Appendix: Body couple and non-symmetric stress in a poled BaTiO₃ film

Conventions

Indices i, j, k, l run over the Cartesian axes x, y, z. Repeated indices are summed, a comma denotes a spatial derivative, and ε_ijk is the permutation symbol with ε_xyz = +1. In the stress σ_ji and the couple stress μ_ji the first index names the normal of the face and the second the component. On a face with outward unit normal n, the traction is t_i = σ_ji n_j and the couple traction is m_i = μ_ji n_j. The body force f_i and the body couple c_i are taken per unit volume. Each point has a small displacement u_i and an independent small microrotation φ_i.

Problem

A single-domain film of tetragonal BaTiO₃ fills 0 < z < h and is poled along +z. Its lattice constants are a = 3.994 Å and c_L = 4.034 Å at 300 K (compiled values, Wikipedia). Each unit cell carries a dipole moment qd along +z, where q is the elementary charge and d = 1 Å is an assumed length. The uniform macroscopic field inside the film has magnitude E = 10⁷ V/m and lies in the xz plane at θ = 30° from +z, tilted towards +x.

The film is modelled as an isotropic, linear Cosserat solid with assumed shear modulus G = 50 GPa, assumed skew modulus κ = 10 GPa and assumed couple modulus B = 3 × 10⁻⁷ N. The polarisation is held fixed, and the field acts mechanically through the force and couple on the dipoles. All fields are uniform in x and y. The lower face has u_x = 0, the upper face is free of shear traction, and supports hold φ_y = 0 on both faces.

For h = 12 nm, find
(a) the body couple,
(b) the microrotation and the two shear stresses σ_zx and σ_xz at mid-thickness,
(c) the share of the body couple that is taken up by couple tractions on the two film faces, and the same share for h = 48 nm.

Solution

1. Balance laws

In equilibrium the total force on any subvolume V with surface S vanishes:

∫_S σ_ji n_j dS + ∫_V f_i dV = 0.

The divergence theorem turns the surface term into a volume integral. Since V is arbitrary and the integrand is taken as continuous,

σ_ji,j + f_i = 0.   (1)

The total moment about the origin vanishes too:

∫_S (ε_ijk x_j σ_lk n_l + μ_li n_l) dS + ∫_V (ε_ijk x_j f_k + c_i) dV = 0.

The divergence of the first surface term is

(ε_ijk x_j σ_lk),l = ε_ijk σ_jk + ε_ijk x_j σ_lk,l.

By (1), its last part cancels the moment of the body force. What remains is

μ_ji,j + ε_ijk σ_jk + c_i = 0.   (2)

The skew part of the stress is therefore fixed by the divergence of the couple stress and by the body couple.

2. Conjugate strains

The work of the loads on increments δu_i and δφ_i is

δW = ∫_S (t_i δu_i + m_i δφ_i) dS + ∫_V (f_i δu_i + c_i δφ_i) dV.

The divergence theorem with (1) and (2) gives

δW = ∫_V [σ_ji (δu_i,j − ε_kji δφ_k) + μ_ji δφ_i,j] dV.

The strains conjugate to σ_ji and μ_ji are thus

γ_ji = u_i,j − ε_kji φ_k and φ_i,j.

A rigid rotation has u_i = ε_ikl φ_k x_l with uniform φ_k, so u_i,j = ε_kji φ_k and both strains vanish.

3. Body couple

With one dipole per cell volume a²c_L, the polarisation is

P = qd/(a²c_L) = 0.249 C/m².

The couple density on the dipoles is c = P × E. For P along z its only nonzero component is

c_y = P_z E_x = P E sin θ = 1.24 MPa,

where 1 Pa = 1 N·m/m³. It is positive and turns the dipoles from +z towards +x, that is, towards the field.

The dipole force density f_i = P_j E_i,j vanishes in the uniform field. The tangential component E_x is continuous across the faces, so this force adds no shear traction there.

4. Reduction to one equation

The shear problem has the unknowns u_x(z) and φ_y(z), written u and φ below; a prime denotes d/dz. Since ε_yzx = +1 and ε_yxz = −1, the shear strains are

γ_zx = u′ − φ and γ_xz = φ.

The isotropic law, with G multiplying the symmetric part and κ the skew part, reads

σ_zx = (G + κ)γ_zx + (G − κ)γ_xz = (G + κ)u′ − 2κφ,
σ_xz = (G − κ)γ_zx + (G + κ)γ_xz = (G − κ)u′ + 2κφ,
μ_zy = Bφ′.

Equation (1) gives σ_zx′ = 0. The upper face is free of shear traction, so σ_zx = 0 throughout the film and u′ = 2κφ/(G + κ). Inserting this in the second line gives

σ_xz = Kφ, with K = 4Gκ/(G + κ) = 33.3 GPa.

The y component of (2) is μ_zy′ + σ_zx − σ_xz + c_y = 0, hence

Bφ″ − Kφ + c_y = 0.   (3)

The ratio of the two moduli defines the length

ℓ = √(B/K) = 3.00 nm.

With φ = 0 at z = 0 and z = h, the solution of (3) is

φ(z) = (c_y/K) [1 − cosh((z − h/2)/ℓ)/cosh(h/(2ℓ))].   (4)

5. Values at mid-thickness

For h = 12 nm, equation (4) at z = h/2 gives

φ = (c_y/K)[1 − 1/cosh(h/(2ℓ))] = 2.74 × 10⁻⁵ rad,
σ_xz = Kφ = 0.914 MPa,
σ_zx = 0.

The divergence of the couple stress there is

μ_zy′ = Bφ″ = −c_y/cosh(h/(2ℓ)) = −0.331 MPa.

Equation (2) requires σ_xz − σ_zx = c_y + μ_zy′, and the sum on the right is 0.914 MPa, in agreement with the stresses found.

6. Where the body couple goes

From (4), the couple stress is

μ_zy = −c_y ℓ sinh((z − h/2)/ℓ)/cosh(h/(2ℓ)).

The outward normal is −z on the lower face and +z on the upper face. The supports therefore exert the same couple traction on both faces:

m_y = −c_y ℓ tanh(h/(2ℓ)) = −0.00360 N/m for h = 12 nm.

The body couple per unit film area is c_y h = 0.0149 N/m. The share balanced by the two faces is

s = (2ℓ/h) tanh(h/(2ℓ)).   (5)

The rest is balanced by the shear stress on planes normal to x:

∫₀ʰ σ_xz dz = c_y[h − 2ℓ tanh(h/(2ℓ))] = 0.00774 N/m for h = 12 nm.

Equation (5) gives s = 0.482 for h = 12 nm and s = 0.125 for h = 48 nm. The thicker film passes a smaller share of its body couple to its faces. In the limit h/ℓ → 0 the share tends to 1, and the couple stress balances the whole body couple. For h/ℓ → ∞ the hyperbolic tangent tends to 1, so s falls off as 2ℓ/h and the mid-thickness stress σ_xz tends to c_y.

The share s stays close to 1 in the thinnest films and merges with 2ℓ/h in thick ones; the two limits cross at h = 2ℓ = 6.00 nm. The figure shows (5) against the film thickness h on logarithmic axes, with ℓ held at 3.00 nm and the two thicknesses of the problem marked.

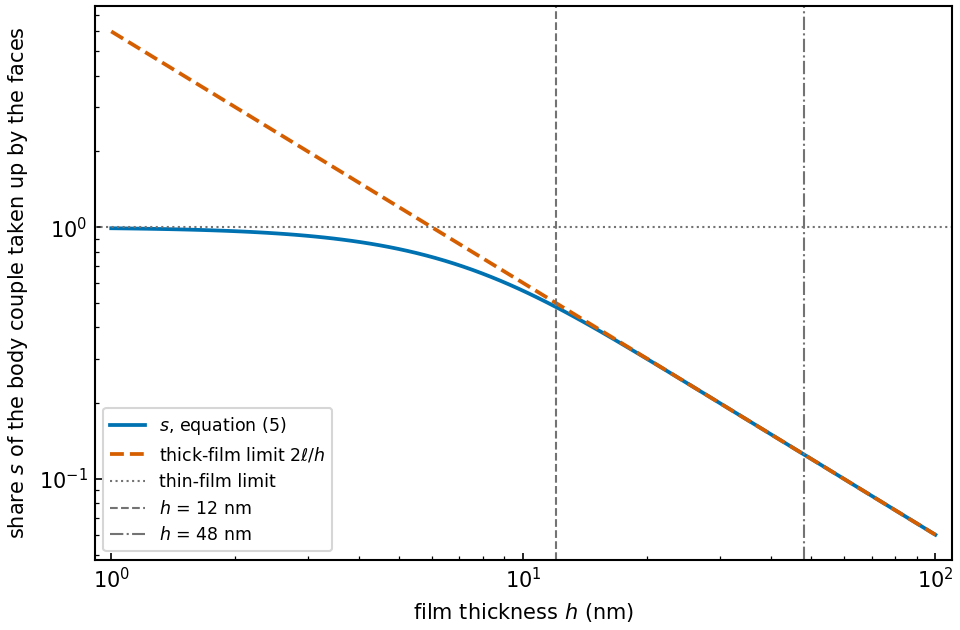

Answer

(a) The body couple is c_y = 1.24 MPa, about the +y axis.
(b) At mid-thickness φ_y = 2.74 × 10⁻⁵ rad, σ_zx = 0 and σ_xz = 0.914 MPa.
(c) The film faces take up 48.2 % of the body couple at h = 12 nm and 12.5 % at h = 48 nm.

These values belong to the model film with the assumed d, G, κ and B.